Student: Two atoms at separation R are usually described by a series in 1/R. At what distance may I start to use it? The electron clouds have tails that reach everywhere, so I doubt that a sharp answer exists.

Lecturer: We will get a criterion with a stated meaning rather than a sharp boundary. Here are the premises. Each atom has one valence electron outside a closed-shell core of net charge Z, and the core potential is central. Towards the other atom, each core acts as a point charge at its nucleus. Exchange of electrons between the atoms and spin-orbit coupling are left out. I use atomic units: lengths in bohr (a₀), energies in hartree.

Put core A at the origin and core B at the vector R on the z axis. Let r_A and r_B be the electron positions, each measured from its own nucleus. The interaction is

V = Z_A Z_B/R − Z_A/|R + r_B| − Z_B/|R − r_A| + 1/|R + r_B − r_A|.

Student: And where does the series come from?

Lecturer: From the Laplace expansion. For a displacement s at angle γ to R,

1/|R + s| = Σ_k (−1)^k s^k P_k(cos γ)/R^(k+1), k = 0, 1, 2, …,

which converges for s < R. The displacements in V are r_B, −r_A and r_B − r_A. None is longer than r_A + r_B, by the triangle inequality. So at every configuration with r_A + r_B < R, the whole series for V converges.

Student: But the electrons don't respect that inequality. The tails violate it at any R.

Lecturer: Then we bound how often they do. Write ρ = ⟨r²⟩^(1/2) for the root-mean-square radius of an atom. Wherever r_A + r_B ≥ R, the quantity (r_A + r_B)²/R² is at least 1. Hence the probability P of such configurations obeys

P(r_A + r_B ≥ R) ≤ ⟨(r_A + r_B)²⟩/R².

For a product of two atomic states, ⟨r_A r_B⟩ = ⟨r_A⟩⟨r_B⟩ ≤ ρ_A ρ_B, because a mean never exceeds the root-mean-square value. Therefore

P(r_A + r_B ≥ R) ≤ (ρ_A + ρ_B)²/R².

The Le Roy radius is defined by

R_LR = 2(ρ_A + ρ_B).

At R = R_LR the bound equals 1/4, and beyond it the bound falls as 1/R².

Student: So the factor 2 is a choice. A different factor would give a different bound.

Lecturer: Yes. The convention is to call the inverse-power expansion usable for R > R_LR. The inequality gives that convention a meaning, but it does not prove that a series of energies converges. What remains is to find ρ.

Student: For hydrogen I could look up the integral. For an atom with a core I don't know the wavefunction.

Lecturer: We can get most of the way without it. Write the valence orbital as u(r)/r times a spherical harmonic, with ∫u² dr = 1 and u real. Then

u″ = Q u, Q = 2(W − E), W = L/(2r²) − Z/r + U(r), L = l(l + 1).

U is the deviation from the Coulomb potential caused by the core. It vanishes outside the core, and r²U → 0 at the nucleus. The energy defines the effective quantum number n* through

E = −Z²/(2n*²), n* = n − δ_l,

where δ_l is the quantum defect.

Now take a smooth function f(r) and differentiate this combination, replacing u″ by Qu wherever it appears:

d/dr [f u′² − f′ u u′ + ½ f″ u² − f Q u²] = (½ f‴ − 2f′Q − f Q′) u².

The terms in u′² and in u u′ cancel in pairs. Choose f = r^(k+1) with k = 0, 1, 2. Since u behaves as r^(l+1) at the nucleus and decays exponentially at large r, the bracket vanishes at both ends. Integrating and dividing by 2 gives

2E⟨f′⟩ = ⟨2f′W + f W′⟩ − ¼⟨f‴⟩.

Student: Now insert the potential. I want to see the core terms, not have them vanish quietly.

Lecturer: They get names. Define

C₀ = ⟨2U + rU′⟩, C₁ = ⟨4rU + r²U′⟩, C₂ = ⟨6r²U + r³U′⟩.

The three choices of k give

k = 0: 2E = −Z⟨1/r⟩ + C₀
k = 1: 4E⟨r⟩ = L⟨1/r⟩ − 3Z + C₁
k = 2: 6E⟨r²⟩ = 2L − 3/2 − 5Z⟨r⟩ + C₂.

Insert E = −Z²/(2n*²) and solve from the top. The first line gives

⟨1/r⟩ = Z/n*² + C₀/Z.

The second gives

⟨r⟩ = (3n*² − L)/(2Z) − n*²(C₁ + L C₀/Z)/(2Z²).

The third reads

⟨r²⟩ = (n*²/(3Z²)) [5Z⟨r⟩ + 3/2 − 2L − C₂].

Without the core terms, the square bracket is (15n*² − 5L)/2 + 3/2 − 2L = (15n*² + 3 − 9L)/2. With them restored,

⟨r²⟩ = n*²[5n*² + 1 − 3l(l + 1)]/(2Z²) − n*² D/(3Z²),

D = C₂ + (5n*²/(2Z)) (C₁ + L C₀/Z).

Student: So the familiar-looking formula is the first term, and D is the price of having a core.

Lecturer: Exactly that division defines our approximation. The quantum-defect value keeps the core's effect on the energy, through n*, and sets D = 0:

⟨r²⟩ = n*²[5n*² + 1 − 3l(l + 1)]/(2Z²).

For a bare Coulomb potential U = 0, so D = 0 and n* = n, and the formula needs no approximation. For an atom with a core, D = 0 is a further premise, and every radius computed below inherits it. The square bracket must also be positive for the value to serve as a mean square.

Student: For Rydberg atoms people want one simple number. What happens for large n*?

Lecturer: Take two like atoms with Z = 1, in the same state, and let n* grow at fixed l. Then 5n*² dominates the square bracket, so ρ/n*² → √(5/2). With R_LR = 4ρ,

R_LR/n*² → 4√(5/2) = 2√10.

Student: Fixed l matters there?

Lecturer: It does. In the hydrogenic case with l = n − 1, the bracket is 5n² + 1 − 3n(n − 1) = 2n² + 3n + 1. Then ρ/n² → 1 and R_LR/n² → 4, which is smaller than 2√10.

Student: Here is my main objection. A p orbital pointing at the other atom and one pointing sideways have the same ⟨r²⟩. Your criterion cannot tell them apart.

Lecturer: So we define a second, oriented criterion that measures extent along the axis. Let ζ = ⟨z²⟩^(1/2), and replace ⟨r²⟩ by 3⟨z²⟩ in each atom:

R_or = 2√3 (ζ_A + ζ_B).

The factor 3 is fixed by requiring agreement for spherical atoms, where ⟨z²⟩ = ⟨r²⟩/3.

For an orbital with quantum numbers l and m about the axis, ⟨z²⟩ = ⟨r²⟩⟨cos²θ⟩. Multiplying a spherical harmonic by cos θ gives harmonics with l + 1 and l − 1 and the same m. The sum of their squared coefficients is

⟨cos²θ⟩ = [(l + 1)² − m²]/[(2l + 1)(2l + 3)] + [l² − m²]/[(2l − 1)(2l + 1)].

For l ≥ 1 both terms decrease as m² grows. At equal ⟨r²⟩ a σ orbital (m = 0) therefore has a longer oriented radius than a π orbital (|m| = 1). For p orbitals the values are

pσ: ⟨cos²θ⟩ = 3/5, so 3⟨z²⟩ = (9/5)⟨r²⟩
pπ: ⟨cos²θ⟩ = 1/5, so 3⟨z²⟩ = (3/5)⟨r²⟩.

Student: Then for π orbitals you let me come closer. But your sufficient condition for convergence limits r_A + r_B, not z.

Lecturer: Correct, and the earlier bound shows what you pay. Whenever R_or is less than R_LR, the bound (ρ_A + ρ_B)²/R_or² exceeds 1/4. The oriented criterion limits axial extent. It does not keep the same bound on r_A + r_B.

Student: One more worry. Take one atom in 3s and its twin in 3p. The excitation can sit on either atom, so the state isn't a product.

Lecturer: The states are

Ψ± = [s(A)p(B) ± p(A)s(B)]/√2.

The probability that r_A + r_B ≥ R depends on the two distances alone. Its cross terms contain the angular integral of s times p at fixed r, which is zero. The two remaining terms each satisfy our bound, with the roles of A and B swapped, and ρ_A + ρ_B is unchanged by the swap. So the bound holds for both signs.

Student: Then put in numbers for Na(3s) + Na(3p).

Lecturer: We take a sodium-type model pair with Z = 1, n = 3 and assumed quantum defects δ_s = 1.35 and δ_p = 0.85. The results belong to this model. The effective quantum numbers are

n*_s = 1.65, n*_p = 2.15.

With l = 0 and l = 1 in the formula for ⟨r²⟩,

3s: ⟨r²⟩ = 19.9 a₀², ρ_s = 4.46 a₀
3p: ⟨r²⟩ = 41.9 a₀², ρ_p = 6.47 a₀.

The p orbital along the axis gives the Σ states, and the one perpendicular to it gives the Π states. The s orbital contributes ρ_s in every case:

Unoriented: R_LR = 2(ρ_s + ρ_p) = 21.9 a₀ = 1.16 nm
Σ: R_or = 2(ρ_s + √(9/5) ρ_p) = 26.3 a₀ = 1.39 nm
Π: R_or = 2(ρ_s + √(3/5) ρ_p) = 18.9 a₀ = 1.00 nm.

Student: And the price for the Π states?

Lecturer: At its own oriented radius, the bound on P(r_A + r_B ≥ R) is 0.333 for Π and 0.173 for Σ, against 1/4 at R_LR. In this model the oriented criterion starts the inverse-power region of the Σ states 7.34 a₀ farther out than that of the Π states.

The separation R is varied in the plot of the bound (ρ_s + ρ_p)²/R² for this model pair, with Z = 1, n = 3, δ_s = 1.35 and δ_p = 0.85 held fixed. The vertical lines mark the three radii: the curve passes through 1/4 at R_LR, lies above it at the Π radius and below it at the Σ radius. It falls smoothly through all three, so none of them is a sharp boundary.

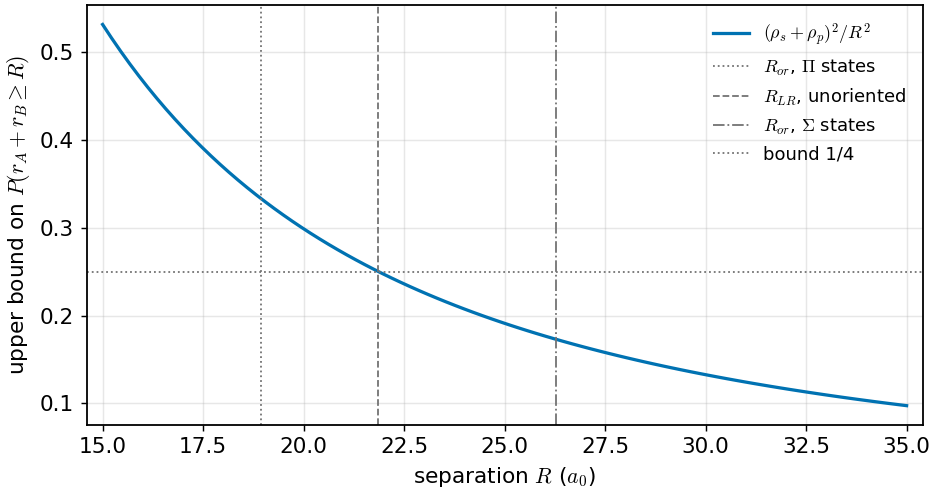

